\section*{When phonon frequencies feel the volume: the Neumann--Kopp rule for FeSi and FeAl}

\subsection*{1. The rule and its premises}

The Neumann--Kopp rule sets the heat capacity of a compound equal to the sum of the heat capacities of its elements. We study it for the reactions
\begin{equation}
\mathrm{Fe}+X\rightarrow \mathrm{Fe}X ,\qquad X=\mathrm{Si},\ \mathrm{Al},
\end{equation}
and write $\Delta Y=Y(\mathrm{Fe}X)-Y(\mathrm{Fe})-Y(X)$ for any molar quantity $Y$. A mole means a mole of formula units with $n$ atoms each, so $n=2$ for the compound and $n=1$ for each element. Atoms balance: $\Delta n=0$.

The heat capacity of bcc iron is taken as a vibrational part plus a magnetic part, and the magnetic part is removed, from the entropy as well. The other phases are given a vibrational part alone. The pressure is zero, and at any fixed volume the vibrations are harmonic.

One mode of angular frequency $\omega$ has the free energy $kT\ln[2\sinh(y/2)]$ with $y=\hbar\omega/kT$. For small $y$,
\begin{equation}
\ln\left[2\sinh\frac{y}{2}\right]=\ln y+\frac{y^2}{24}-\frac{y^4}{2880}+\dots
\end{equation}
The series converges for $y<2\pi$, so $T$ must be high enough for every mode to meet this condition. Let $\langle\cdot\rangle$ be the average over the modes of a phase, with rigid translations left out, and define
\begin{equation}
\ln\theta_0=\left\langle\ln\frac{\hbar\omega}{k}\right\rangle,\qquad
\theta_2^2=\frac{\hbar^2\langle\omega^2\rangle}{k^2}.
\end{equation}
Temperatures inside logarithms are measured in kelvin. Since $\Delta n=0$, the choice of unit cancels in the reaction. The sum of $\omega^2$ over all modes is the trace of the dynamical matrix, so $n\theta_2^2$ is proportional to that trace per formula unit.

Summing over the $3n$ modes per formula unit gives the phonon free energy
\begin{equation}
F_{\rm h}=3nRT\left[\ln\frac{\theta_0}{T}+\frac{\theta_2^2}{24T^2}+\dots\right].
\end{equation}

\textbf{Predict.} Differentiate once for the entropy and once more for the heat capacity. Which average survives in each at high temperature?

The results are
\begin{align}
S_{\rm h}&=3nR\left[1+\ln\frac{T}{\theta_0}+\frac{\theta_2^2}{24T^2}+\dots\right],\\
C_{\rm h}&=3nR\left[1-\frac{\theta_2^2}{12T^2}+\dots\right].
\end{align}
The logarithmic average stays in the entropy and disappears from the heat capacity. For the reaction,
\begin{equation}
\Delta C_{\rm h}=-\frac{R}{4}\,\frac{\Delta(n\theta_2^2)}{T^2}+\dots,\qquad
\Delta S_{\rm h}=-3R\,\Delta(n\ln\theta_0)+\dots
\end{equation}
In this harmonic description the rule becomes better as $1/T^2$, while the entropy of formation tends to a constant.

\subsection*{2. Where the assumption enters}

These formulas were derived with fixed frequencies. A heat capacity of formation at constant pressure needs one more step: each phase chooses its own volume at each temperature. At zero pressure its Gibbs energy is
\begin{equation}
G(T)=\min_V\left[E(V)+F_{\rm ph}(V,T)\right],
\end{equation}
where $E(V)$ is the energy of the static lattice, with its minimum at $V_0$.

\textbf{Predict.} Suppose that no frequency depends on $V$. Where is the minimum at a high temperature, and what is $C_p-C_V$?

The phonon term is then the same at all volumes, so the minimum stays at $V_0$. The phase does not expand, and $C_p=C_V=C_{\rm h}$. This is the step at which $\Delta C_{\rm h}$ may be called $\Delta C_p$. The assumption under study is therefore that the phonon frequencies do not depend on volume.

\subsection*{3. Dropping it}

Let every frequency of a phase follow
\begin{equation}
\omega(V)=\omega(V_0)\left(\frac{V}{V_0}\right)^{-\gamma},
\end{equation}
with one Gr\"uneisen parameter $\gamma$ for all modes of that phase. From here on, $\theta_0$, $\theta_2$, $F_{\rm h}$, $S_{\rm h}$ and $C_{\rm h}$ belong to the volume $V_0$.

For one mode,
\begin{equation}
\omega\frac{\partial}{\partial\omega}\left\{kT\ln\left[2\sinh\frac{\hbar\omega}{2kT}\right]\right\}
=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2kT},
\end{equation}
which is the mean energy of the mode, zero-point energy included. If all frequencies change by the small fraction $\delta$, the free energy changes by $U\delta$, where $U$ is the vibrational energy at $V_0$.

Write $\varepsilon=(V-V_0)/V_0$. To first order $\delta=-\gamma\varepsilon$. With the static bulk modulus $B_0$ at $V_0$,
\begin{equation}
G=\min_\varepsilon\left[E(V_0)+\tfrac12B_0V_0\varepsilon^2+F_{\rm h}-\gamma U\varepsilon\right].
\end{equation}

\textbf{Predict.} Does the coupling raise or lower $G$? With which power of $U$?

Setting the derivative to zero gives
\begin{equation}
\varepsilon=\frac{\gamma U}{B_0V_0},\qquad
G=E(V_0)+F_{\rm h}-\frac{\gamma^2U^2}{2B_0V_0}.
\end{equation}
The coupling lowers $G$, with the square of $U$. The leading terms left out are proportional to $\varepsilon^3B_0V_0$, $\varepsilon^2U$ and $\varepsilon^2TC_{\rm h}$. Since $\varepsilon$ is of first order in $1/(B_0V_0)$, all three enter $G$ at second order in that quantity. The correction just found is of first order, so it is the leading one.

Differentiation of the new term, with $C_{\rm h}=dU/dT$, gives the corrections
\begin{align}
S_1&=\frac{\gamma^2}{B_0V_0}\,U\,C_{\rm h},\\
C_1&=\frac{\gamma^2T}{B_0V_0}\left[C_{\rm h}^2+U\frac{dC_{\rm h}}{dT}\right].
\end{align}
The first part of $C_1$ is $C_p-C_V$ to this order. The second part arises because $C_V$ is now taken at the expanded volume, where the frequencies are lower.

\subsection*{4. A cancellation worth predicting}

At high temperature $U=3nRT[1+\theta_2^2/(12T^2)+\dots]$.

\textbf{Predict.} The bracket in $C_1$ contains $C_{\rm h}^2$, which carries a relative correction in $1/T^2$. Does $C_1$ therefore contain a term in $1/T$?

Insert the two series:
\begin{align}
C_{\rm h}^2&=(3nR)^2\left[1-\frac{\theta_2^2}{6T^2}+\dots\right],\\
U\frac{dC_{\rm h}}{dT}&=(3nR)^2\left[\frac{\theta_2^2}{6T^2}+\dots\right].
\end{align}
The two terms cancel. The Gibbs energy shows why: $U^2$ is $(3nR)^2[T^2+\theta_2^2/6+\dots]$, and its second term is a constant that no temperature derivative can see. What remains is
\begin{equation}
C_1=\beta T\left[1+O(T^{-4})\right],\qquad
\beta=\frac{(3nR\gamma)^2}{B_0V_0}.
\end{equation}
The entropy correction $S_1$ has the same leading form, $\beta T$.

For the reaction, the leading harmonic deviation and the first volume correction together give
\begin{equation}
\Delta C_p=-\frac{R}{4}\,\frac{\Delta(n\theta_2^2)}{T^2}+T\,\Delta\beta ,
\end{equation}
\begin{equation}
\Delta S=-3R\,\Delta(n\ln\theta_0)+\frac{R}{8}\,\frac{\Delta(n\theta_2^2)}{T^2}+T\,\Delta\beta .
\end{equation}
Unless $\Delta\beta=0$, the heat capacity of formation does not settle towards zero. It passes into a linear law, and the constant in the entropy becomes the intercept of a sloping line.

\textbf{Predict.} Every $\beta$ is positive when $\gamma\neq0$. Is $\Delta\beta$ positive as well?

Its sign is open, because the elements are subtracted. A sufficient condition for $\Delta\beta=0$ is that all three phases share the same $\gamma$, the same $B_0$ and the same volume per atom. Then $\beta$ is proportional to $n$, and $\Delta n=0$ does the rest.

\subsection*{5. Numbers for the two compounds}

To turn the formulas into numbers, give each phase a Debye spectrum: a density of modes proportional to $\omega^2$ up to the cutoff $k\theta_D/\hbar$. The averages are
\begin{equation}
\theta_2^2=\tfrac35\theta_D^2,\qquad \ln\theta_0=\ln\theta_D-\tfrac13 .
\end{equation}
The $\tfrac13$ cancels in the reaction. The harmonic heat capacity at any temperature is
\begin{equation}
C_{\rm h}=9nR\int_0^1 s^2\,\frac{(as)^2}{\sinh^2(as)}\,ds,\qquad a=\frac{\theta_D}{2T}.
\end{equation}

The compiled values are these. For bcc Fe, the Debye temperature is 470 K (Wikipedia), the bulk modulus 173 GPa at 4 K (Sha 2006), and the linear expansion coefficient 11.8 ppm/K at 293 K (Kaye and Laby Online). For FeSi, the bulk modulus is 178 GPa at room temperature (Study of the compressibility of FeSi). The model uses all of them as values at $V_0$, except the expansion coefficient. Entries marked $a$ in the table are assumed, round parameters. The results below therefore belong to this model, not to the real materials.

The Gr\"uneisen parameter of iron follows from its expansion. Differentiating $\varepsilon=\gamma U/(B_0V_0)$ gives the volume expansion coefficient, which for a cubic crystal is three times the linear one, $\alpha_L$:
\begin{equation}
3\alpha_L=\frac{\gamma C_{\rm h}}{B_0V_0}
\quad\Longrightarrow\quad
\gamma=\frac{3\alpha_LB_0V_0}{C_{\rm h}} .
\end{equation}
Here $C_{\rm h}$ is evaluated at 293 K. The model assigns the whole measured expansion to phonons, so the magnetic contribution to the expansion is assumed to be zero. With the assumed volume in the table, $\gamma=$ 1.95 for iron.

The last column gives the correction $\beta T$ at 800 K.

\begin{center}
\begin{tabular}{lccccc}
phase & $\theta_D$ & $B_0$ & $V_0$ & $\gamma$ & $\beta T$\\
 & K & GPa & cm$^3$/mol & & J/(mol K)\\
\hline
Fe & 470 & 173 & 7$^a$ & 1.95 & 1.56\\
Si & 650$^a$ & 100$^a$ & 12$^a$ & 0.5$^a$ & 0.104\\
Al & 400$^a$ & 75$^a$ & 10$^a$ & 2$^a$ & 2.65\\
FeSi & 600$^a$ & 178 & 14$^a$ & 2$^a$ & 3.20\\
FeAl & 480$^a$ & 150$^a$ & 14.5$^a$ & 2$^a$ & 3.66
\end{tabular}
\end{center}

\textbf{Predict.} Read the last column. For which compound do the elements nearly use up, or more than use up, the correction of the compound?

For FeSi the assumed silicon contributes little, and a positive difference remains. For FeAl the two elements together exceed the compound. The contributions to the reaction at 800 K are:

\begin{center}
\begin{tabular}{lcc}
J/(mol K) & FeSi & FeAl\\
\hline
leading harmonic term of $\Delta C_p$ & −0.149 & −0.156\\
volume correction $T\Delta\beta$ & 1.53 & −0.553\\
entropy constant $-3R\Delta(n\ln\theta_0)$ & −4.09 & −5.07
\end{tabular}
\end{center}

In magnitude, the volume correction is 10 times the leading harmonic deviation for FeSi and 3.5 times for FeAl. For FeSi the two terms have opposite signs and cancel at
\begin{equation}
T_\times=\left[\frac{R\,\Delta(n\theta_2^2)}{4\,\Delta\beta}\right]^{1/3},
\end{equation}
which is 368 K in the two-term formula. Above it the model's $\Delta C_p$ is positive and grows with temperature.

Fixed and volume-dependent frequencies are compared in the plot of $\Delta C_p$ against temperature, which uses the leading harmonic term alone and then with $T\Delta\beta$ added, all phase parameters being those of the table. With fixed frequencies the curves of the two reactions nearly coincide and fade towards zero. With the volume correction they separate: FeSi crosses zero at $T_\times$ and keeps rising, while FeAl stays negative over the whole range shown.

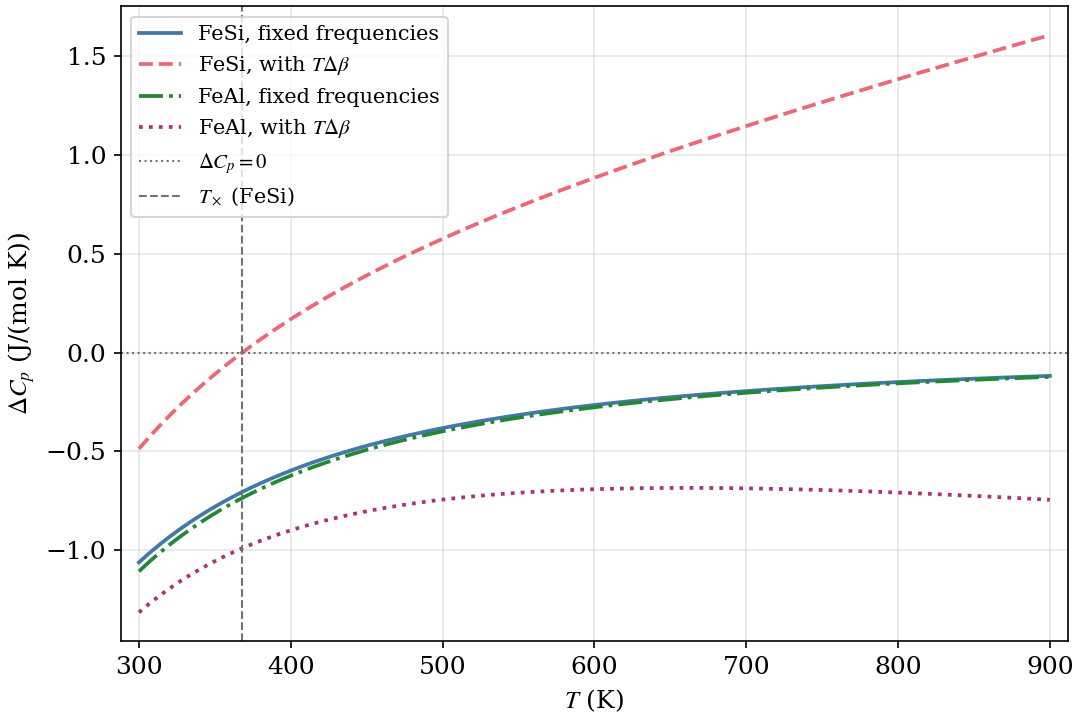

The entropy of formation of FeSi is affected too. Its volume correction has the opposite sign to the constant and amounts to 0.37 of the constant's magnitude. Adding the small term in $1/T^2$, the model gives $\Delta S=$ −2.49 J/(mol K) at 800 K.

\textbf{Predict.} The entropy correction is $T\Delta\beta$. Is the temperature-dependent correction to the Gibbs energy of formation $-T^2\Delta\beta$?

It is half of that. The enthalpy rises by $\int T\Delta\beta\,dT=\tfrac12T^2\Delta\beta$, so the Gibbs energy changes by
\begin{equation}
\tfrac12T^2\Delta\beta-T\,(T\Delta\beta)=-\tfrac12T^2\Delta\beta .
\end{equation}
For FeSi at 800 K this is −0.613 kJ/mol.

\subsection*{6. How firm is the sign?}

\textbf{Predict.} Raise the assumed $\gamma$ of FeAl from 2 to 2.2 and leave everything else alone. What happens to $T\Delta\beta$?

At 800 K it changes from −0.553 to 0.216 J/(mol K): the sign reverses. The correction vanishes when
\begin{equation}
\gamma(\mathrm{FeAl})=\frac{\sqrt{[\beta(\mathrm{Fe})+\beta(\mathrm{Al})]\,B_0V_0}}{6R},
\end{equation}
with $B_0$ and $V_0$ of FeAl, which is 2.15 here. The assumed inputs therefore do not settle the sign for FeAl. They do show what decides it: a difference between large terms, each quadratic in $\gamma$.

The expansion parameter can be read from the same data. At high temperature
\begin{equation}
\gamma\varepsilon=\frac{\beta T}{3nR},
\end{equation}
so the relative correction to the heat capacity of a phase is also the fractional lowering of its frequencies. At 800 K it is 0.064 for FeSi and 0.11 for Al. The terms left out in Section 3 carry one more power of this kind of ratio.

With volume-independent frequencies, $\Delta C_p$ is governed by the change in the trace of the dynamical matrix and fades as $1/T^2$. With volume-dependent frequencies, the change in $(3nR\gamma)^2/(B_0V_0)$ adds a term linear in $T$, and at 800 K this term is the larger one for both model reactions.